Student: A resist cylinder on glass is melted and becomes a lens. You claim that its radius, height and refractive index fix the focal length. How can that be, when surface tension does the shaping?

Lecturer: Let us state the premises and see where it drops out. The cylinder has radius a and height t and stands on a flat plate. First, the resist keeps its volume, V = πa²t. Second, its rim stays pinned on the original circle of radius a. Third, the melt has a uniform surface tension γ and comes to rest in the shape of lowest energy, with gravity neglected. Fourth, it keeps that shape on solidifying. We take the surface to be rotationally symmetric, with a smooth height profile z(r) of finite slope, where r is the distance from the axis and z(a) = 0. A prime means d/dr.

Student: You have left out the glass. Its interfaces have energies too.

Lecturer: The pinned rim fixes the wetted area at πa², so the glass–resist and glass–air energies are the same for every admitted shape. What varies is γA, where A is the area of the free surface. With all integrals over r running from 0 to a,

A = 2π ∫ r √(1 + z′²) dr,  V = 2π ∫ r z dr.

To hold V fixed, introduce a Lagrange multiplier p and make γA − pV stationary. The Euler–Lagrange equation is

γ d/dr [r z′/√(1 + z′²)] = −p r.  (1)

One integration gives r z′/√(1 + z′²) = −p r²/(2γ) + C.

Student: And now you drop C because it is inconvenient.

Lecturer: It has to vanish. The left side cannot exceed r in magnitude, so letting r → 0 gives C = 0. Also p must be positive, since otherwise z′ ≥ 0, and with z(a) = 0 the profile would enclose no positive volume. Define R = 2γ/p. Then

z′/√(1 + z′²) = −r/R.  (2)

A finite slope at the rim requires R > a. Solving for the slope gives z′ = −r/√(R² − r²), and integrating with z(a) = 0 gives

z(r) = √(R² − r²) − √(R² − a²).  (3)

This is a cap of a sphere of radius R. By the Young–Laplace law, p = 2γ/R is the excess pressure inside it.

Student: You have shown that the cap is stationary. The premise asked for the lowest energy.

Lecturer: Take another profile w(r) with the same rim and volume. The function √(1 + q²) has the positive second derivative (1 + q²)^(−3/2), so it lies above each of its tangents. Use the tangent at q = z′, insert (2), and integrate by parts:

A[w] − A[z] ≥ 2π ∫ r [z′/√(1 + z′²)] (w′ − z′) dr
= −(2π/R) ∫ r² (w′ − z′) dr
= (4π/R) ∫ r (w − z) dr = 0.

The boundary term r²(w − z) vanishes at both ends, and the last integral is zero because the volumes are equal. Equality requires w′ = z′ throughout, hence w = z. Every other admitted profile has a larger area.

Student: Fine, but R still contains γ, and an unknown p as well.

Lecturer: The volume will fix R. Call the height of the apex h = z(0) = R − √(R² − a²). Then (R − h)² = R² − a², which gives

R = (a² + h²)/(2h).  (4)

Now slice the cap parallel to the plate. At depth x below the apex the slice is a disc of squared radius R² − (R − x)² = 2Rx − x². Integrating its area from x = 0 to h and using (4),

V = π(Rh² − h³/3) = πa²h/2 + πh³/6.

Set this equal to πa²t and divide by πa²:

t = h/2 + h³/(6a²).  (5)

Neither (4) nor (5) contains γ. The geometry fixes h and R, and the surface tension then fixes the pressure.

Student: Equation (5) is a cubic. Which of its three roots does the resist choose?

Lecturer: The right side has the derivative 1/2 + h²/(2a²), which is positive, so there is a single real root, and it is positive for t > 0. Put h = 2a sinh φ. The identity sinh 3φ = 3 sinh φ + 4 sinh³φ turns (5) into t = (a/3) sinh 3φ, so

h = 2a sinh[(1/3) arsinh(3t/a)].  (6)

Our condition R > a implies h = a²/[R + √(R² − a²)] < a. Since (5) gives t = 2a/3 at h = a, the derivation covers

0 < t < 2a/3,

that is, caps lower than a hemisphere.

Student: For small t, (5) gives h close to 2t. The resist melts and gets taller?

Lecturer: At the centre it does. The mean height stays t while the height at the rim falls to zero, so the middle has to rise. From (5), h/t = 6a²/(3a² + h²), which lies between 3/2 and 2 in our range.

Student: Then what became of Young's contact angle? The materials should set the angle at the edge.

Lecturer: Young's condition comes from making the energy stationary against a displacement of the rim, and the second premise excludes that displacement. Here the edge angle θ, measured through the resist, is a result. The sphere has sin θ = a/R and cos θ = (R − h)/R, so

tan(θ/2) = (1 − cos θ)/sin θ = h/a.  (7)

To assume pinning is to assume that the rim holds at this angle.

Student: You also dismissed gravity without saying what it is compared with.

Lecturer: In a melt of density ρ, under the gravitational acceleration g, the hydrostatic pressure changes by ρgh between apex and base. Divide that by the pressure p = 2γ/R of our cap and use (4):

ε = ρghR/(2γ) = ρg(a² + h²)/(4γ).  (8)

Neglecting gravity means treating the pressure in the melt as uniform, which is dropping ε against 1.

Student: Now the optics. I distrust a thin-lens formula for something with a finite height, sitting on a plate.

Lecturer: Then we trace rays. Assume geometrical optics at one wavelength, a homogeneous resist of index n > 1, a plane-parallel plate of index n_g and thickness d, and air of index 1 on both sides. Send light parallel to the axis through the plate first. It meets both flat interfaces at normal incidence and reaches the curved surface undeviated.

A ray at distance y from the axis meets that surface at a point P. The normal there is the radius from the sphere's centre O, so the angle of incidence α obeys sin α = y/R. By Snell's law the ray leaves at an angle β to the normal, with sin β = ny/R, provided ny < R. It is bent toward the axis by β − α and crosses it at a point Q.

In the triangle OPQ the angles are α at O, π − β at P and β − α at Q. The law of sines gives OQ = R sin β/sin(β − α). Since sin(β − α) = (y/R)(n cos α − cos β), the distance of Q from the apex is

s(y) = OQ − R = nR/(n cos α − cos β) − R.  (9)

Student: That depends on y, so the rays do not share a focus.

Lecturer: That is why the result is stated for paraxial rays, meaning the limit y → 0. Both cosines tend to 1, and s tends to nR/(n − 1) − R = R/(n − 1). The focal length f is defined as the entry height divided by the exit angle in this limit. The exit angle β − α tends to (n − 1)y/R, so f has the same value as that distance. With (4),

f = R/(n − 1) = (a² + h²)/[2h(n − 1)].  (10)

We took y small and put no further restriction on h. For this direction of the light, the paraxial focus lies a distance f from the apex.

Student: Turn the lens around, so that the converging rays cross the glass. Surely the plate matters then.

Lecturer: Work to first order in y. The ray meets the cap at the angle y/R and is refracted to y/(nR), so its inclination to the axis is (n − 1)y/(nR) = y/(nf). At a flat interface Snell's law preserves index times angle, so the inclination becomes y/(n_g f) in the glass and y/f in the air beyond. Entry height divided by exit angle is f again.

The plate does move the focus. The ray leaves the glass at the height y − hy/(nf) − dy/(n_g f). Dividing by y/f puts the focus at the distance

b = f − h/n − d/n_g  (11)

behind the plate, provided b is positive.

Student: So at fixed radius I tune the lens with the resist thickness. In which direction?

Lecturer: From (4), dR/dh = (h² − a²)/(2h²), which is negative for h < a. Since h grows with t, thicker resist gives a shorter focal length, approaching a/(n − 1) as t → 2a/3. At the other end, as t/a → 0, we have h → 2t and R → a²/(4t) to leading order, so f approaches a²/[4t(n − 1)].

Compare this thin-resist form with the full result of (6) and (10), both plotted as (n − 1)f/a against t/a, so that the curves hold for any radius and index. The thin-resist form always gives too short a focal length, though by only 5% at t/a = 0.10. For thicker resist the curves part: the full result levels off toward the hemisphere value f = a/(n − 1), so added thickness tunes the lens less and less.

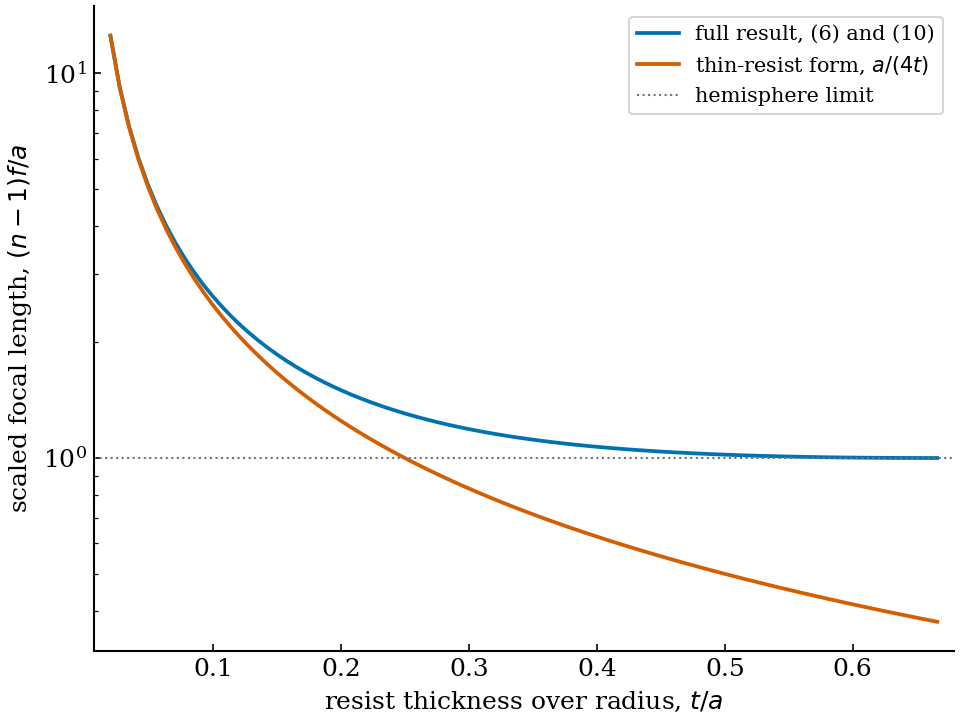

Student: Give me a case with numbers.

Lecturer: Take PMGI (polymethylglutarimide) cylinders 100 µm wide and 5 µm high, melted on glass, so that a = 50 µm. For the model, assume a resist index n = 1.55, a melt density of 1200 kg/m³ and a surface tension of 0.03 N/m, and assume a plate of index 1.5 and thickness 200 µm. The results are those of this model.

Here t/a = 0.10, inside our range. Equation (6) gives h = 9.87 µm, equation (4) gives R = 131.6 µm, and (7) gives an edge angle of 22.3°. With g = 9.81 m/s², equation (8) gives ε = 2.5 × 10⁻⁴, so the hydrostatic pressure difference is less than a thousandth of the capillary pressure.

Equation (10) gives the paraxial focal length, f = 239 µm. For light entering through the cap, (11) places the focus 99.5 µm behind the glass. For light entering through the glass, the rim ray has na/R = 0.589, below 1, so it gets out, and by (9) it crosses the axis 194 µm from the apex. That is nearer than the paraxial rays, which meet 239 µm from the apex.